Dear Clara,

In the model below, the line positions and areas of a vibrational progression in a valence photoelectron band of N₂ give the magnitude of the hole's coupling to the bond vibration. Below are readings, the model that I assume for them, and the inversion. The readings were made for this exercise and rounded as data are; they are not measurements, and what follows from them describes the model band.

## The readings

Positions are ionisation energies $E$, meaning photon energy minus electron kinetic energy, with the recoil of the ion left out. Areas are integrated counts of separated lines without background.

| Line $n$ | Position $E_n$ (eV) | Counts $N_n$ |
|---|---|---|
| 0 | 16.696 | 2761 |
| 1 | 16.924 | 3502 |
| 2 | 17.153 | 2318 |
| 3 | 17.387 | 1021 |
| 4 | 17.614 | 312 |

The errors are stated as standard deviations:

- Each position has an independent error $\sigma_E$ = 3 meV.
- All positions share one further shift with $\sigma_c$ = 5 meV.
- The counts scatter independently, each with variance equal to its mean, which I estimate by the count itself.
- The spectrometer's transmission may change by a factor $r$ from each line to the next. Its best value is 1, with $\sigma_r$ = 0.01.

**The problem.** Find the vibrational quantum $\Omega=\hbar\omega_0$, the coupling strength $S$, the vertical ionisation energy $E_v$, the coupling energy $g$ and the size of the bond-length change $|d|$, each with its error.

## The model

The molecule starts in its vibrational ground state $|0\rangle$, which is the zero-temperature condition. I leave rotation out, so the bond length is the one coordinate. The potential is harmonic, with the same frequency before and after ionisation, and the electronic transition strength is the same for all lines. With energies counted from the initial state, the ion has

$$H=E_v+\Omega\,b^\dagger b+g\,(b+b^\dagger),\qquad S=\frac{g^2}{\Omega^2},$$

where $g$ is a real energy. Since $\langle 0|H|0\rangle=E_v$, this is indeed the vertical energy. The shifted operator $B=b+g/\Omega$ completes the square:

$$H=E_v-S\Omega+\Omega\,B^\dagger B .$$

The initial state obeys $b|0\rangle=0$, hence $B|0\rangle=(g/\Omega)|0\rangle$. It is a coherent state of the ion's oscillator, and its weight on the ion's level $n$ is

$$P_n=e^{-S}\frac{S^n}{n!}.$$

Summing the phases of these levels gives, for $t>0$,

$$G(t)=-i\,\langle 0|e^{-iHt/\hbar}|0\rangle=-i\exp\!\left[-\frac{i(E_v-S\Omega)t}{\hbar}-S\left(1-e^{-i\Omega t/\hbar}\right)\right],$$

and the spectrum in ionisation energy is

$$A(E)=\sum_{n=0}^{\infty}P_n\,\delta(E-E_v+S\Omega-n\Omega).$$

The sidebands therefore lie at higher ionisation energy than the zero-phonon line. On an axis of orbital energy $-E$ they lie below it. The inversion needs two consequences:

$$E_n=E_0+n\Omega,\quad E_0=E_v-S\Omega;\qquad \langle N_n\rangle=K\,r^nP_n,$$

with an unknown common factor $K$.

## The quantum from the positions

With equal independent errors, least squares for a straight line through five points gives

$$\Omega=\frac{2(E_4-E_0)+(E_3-E_1)}{10},\qquad \sigma_\Omega=\frac{\sigma_E}{\sqrt{10}},$$

where the $E_n$ on the right are the readings. The common shift cancels in the differences. The result is $\Omega$ = 229.9 ± 0.9 meV.

The fitted line passes through the mean position $\bar E$ at $n=2$, so the fitted zero-phonon energy is $\bar E-2\Omega$ = 16.695 eV. Its variance is $\tfrac35\sigma_E^2+\sigma_c^2$, which makes the error 0.006 eV. Each of the five readings lies within $\sigma_E$ of the fitted line, so these data give no sign of unequal spacing.

## The coupling from the counts

Two different Poisson laws meet here. One gives the mean line weights $P_n$; the other describes the counting scatter about each mean.

The progression is cut off after $n=4$, so the mean of $n$ over the table would be a biased estimate of $S$. The recursion $nP_n=SP_{n-1}$ avoids this. Summed from $n=1$ to 4, it gives for $r=1$

$$\hat S=\frac{N_1+2N_2+3N_3+4N_4}{D},\qquad D=N_0+N_1+N_2+N_3 .$$

The unknown $K$ drops out, and when the mean counts are inserted the missing lines do no harm. From the table, $\hat S$ = 1.297.

For small errors the response to each count is

$$\frac{\partial\hat S}{\partial N_k}=\frac{k-\hat S}{D}\quad(k\le 3),\qquad \frac{\partial\hat S}{\partial N_4}=\frac{4}{D}.$$

The last line has no $-\hat S$ because it does not appear in $D$. With variance $N_k$ for each count,

$$\sigma_{\rm stat}^2=\frac{1}{D^2}\left[\sum_{k=0}^{3}(k-\hat S)^2N_k+16\,N_4\right],$$

so that $\sigma_{\rm stat}$ = 0.0123. Line 4 has the fewest counts in the table, yet it supplies the largest of the five terms, a share of 0.36 of the variance.

The transmission enters differently. Since $r^nS^n=(rS)^n$, a factor $r$ per line turns one Poisson progression into another, and the estimator returns $rS$. No test of the line ratios can reveal this error. Correcting with $S=\hat S/r$ about $r=1$ gives

$$\sigma_S^2=\sigma_{\rm stat}^2+(\hat S\sigma_r)^2 .$$

The second contribution is 0.0130, larger than the statistical one. Together they give **$S$ = 1.297 ± 0.018**.

## Do the counts follow the model?

Each neighbouring pair gives its own estimate,

$$s_n=(n+1)\frac{N_{n+1}}{N_n},\qquad \frac{\sigma(s_n)}{s_n}=\sqrt{\frac1{N_n}+\frac1{N_{n+1}}}.$$

| Pair | $s_n$ | Counting error |
|---|---|---|
| 0, 1 | 1.27 | 0.03 |
| 1, 2 | 1.32 | 0.04 |
| 2, 3 | 1.32 | 0.05 |
| 3, 4 | 1.22 | 0.08 |

All four differ from $\hat S$ by less than their own counting errors. The strongest line fits as well: because $P_n/P_{n-1}=S/n$, the weights rise while $n<S$ and fall once $n>S$. For $1<S<2$ the maximum is at $n=1$, as in the table.

## The remaining parameters

**Vertical energy.** Adding $S\Omega$ to the fitted zero-phonon energy gives

$$E_v=\bar E+(S-2)\Omega .$$

In this form the errors of $\bar E$, $\Omega$ and $S$ are uncorrelated, because the least-squares slope is uncorrelated with the mean position and the counts are independent of the positions. Hence

$$\sigma_{E_v}^2=\frac{\sigma_E^2}{5}+\frac{(S-2)^2\sigma_E^2}{10}+\Omega^2\sigma_S^2+\sigma_c^2 .$$

The result is $E_v$ = 16.993 ± 0.007 eV. The coupling error contributes $\Omega\sigma_S$ = 4.1 meV, less than the common shift but more than the two position terms together.

**Coupling energy.** From $g^2=S\Omega^2$ follow

$$|g|=\Omega\sqrt S,\qquad \left(\frac{\sigma_g}{g}\right)^2=\left(\frac{\sigma_\Omega}{\Omega}\right)^2+\left(\frac{\sigma_S}{2S}\right)^2,$$

and $|g|$ = 261.8 ± 2.1 meV.

**Bond length.** Let $q$ be the bond length measured from its initial equilibrium, and $\mu=m_{\rm N}/2$ the reduced mass, with $m_{\rm N}$ = 14.003 amu. Then

$$q=\frac{\hbar}{\sqrt{2\mu\Omega}}\,(b+b^\dagger).$$

In the ion's lowest state $\langle B\rangle=0$, so $\langle b+b^\dagger\rangle=-2g/\Omega$. The equilibrium has moved by

$$|d|=\hbar\sqrt{\frac{2S}{\mu\Omega}},\qquad \frac{\sigma_d}{|d|}=\frac12\sqrt{\left(\frac{\sigma_S}{S}\right)^2+\left(\frac{\sigma_\Omega}{\Omega}\right)^2},$$

which is 0.0821 ± 0.0006 Å. The weights contain $g^2$, so this progression cannot tell a longer bond from a shorter one.

**Zero-phonon weight.** This is $e^{-S}$ = 0.273, with error $e^{-S}\sigma_S$ = 0.005. The raw share of line 0 in the table is 0.278. For $r=1$, the model expects such a raw share to exceed $e^{-S}$, because the lines beyond $n=4$ are missing from the total.

## More counts or better calibration

Four times the counts would halve $\sigma_{\rm stat}$ and bring $\sigma_S$ to 0.0144. Halving $\sigma_r$ with the present counts would bring it to 0.0139. For these data, halving $\sigma_r$ thus lowers $\sigma_S$ more than four times the counts would, and without a better transmission calibration no amount of counting takes $\sigma_S$ below $\hat S\sigma_r$.

Both curves of $\sigma_S$ flatten towards their limits $\hat S\sigma_r$ as the counts grow. They are drawn against the counts relative to the present run, for $\sigma_r$ = 0.01 and 0.005, with $\hat S$ and the relative line areas held at their present values. The upper curve needs 5.8 times the present counts to come down to where the lower one starts.

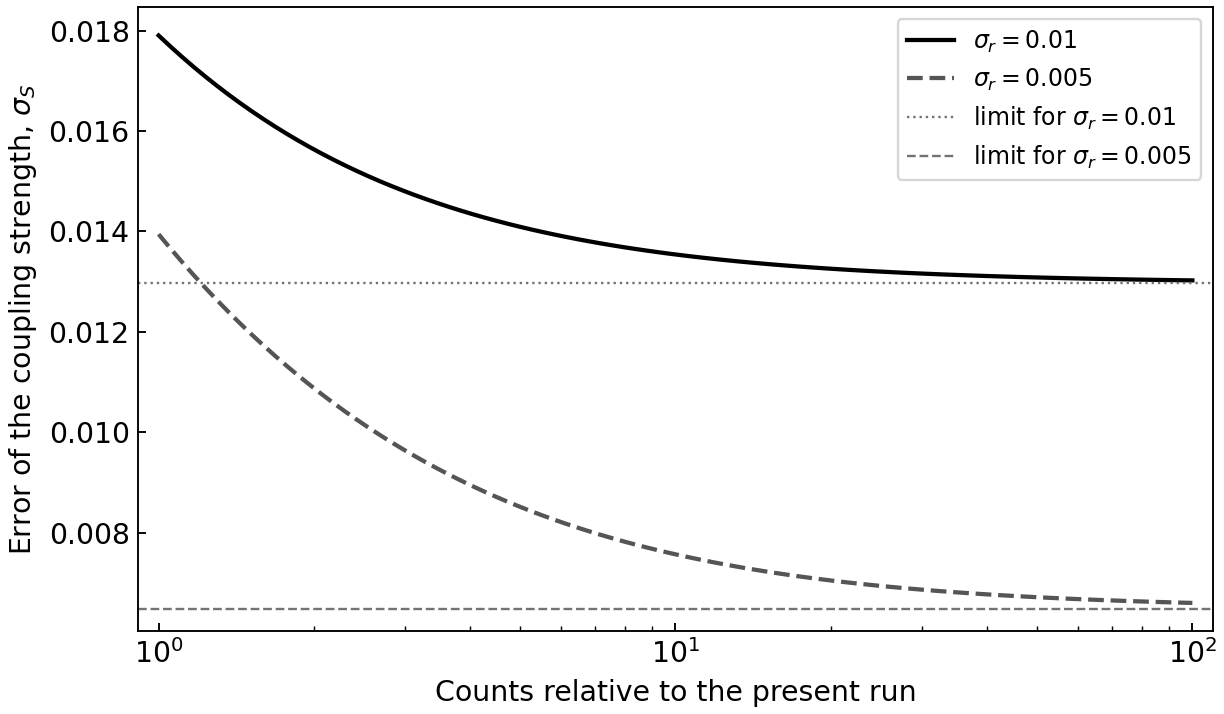

The model can also be tested on a line outside the table. Line 5 should appear at 17.84 eV. With $K$ set by the total count, its expected area in a run of the same length is

$$\langle N_5\rangle=\frac{N_0+N_1+N_2+N_3+N_4}{\sum_{n=0}^{4}\hat S^n/n!}\;\frac{\hat S^5}{5!},$$

or 84 counts. This forecast uses the apparent $\hat S$, so a transmission factor $r$ that stays the same up to line 5 is already included.

Yours,
Martin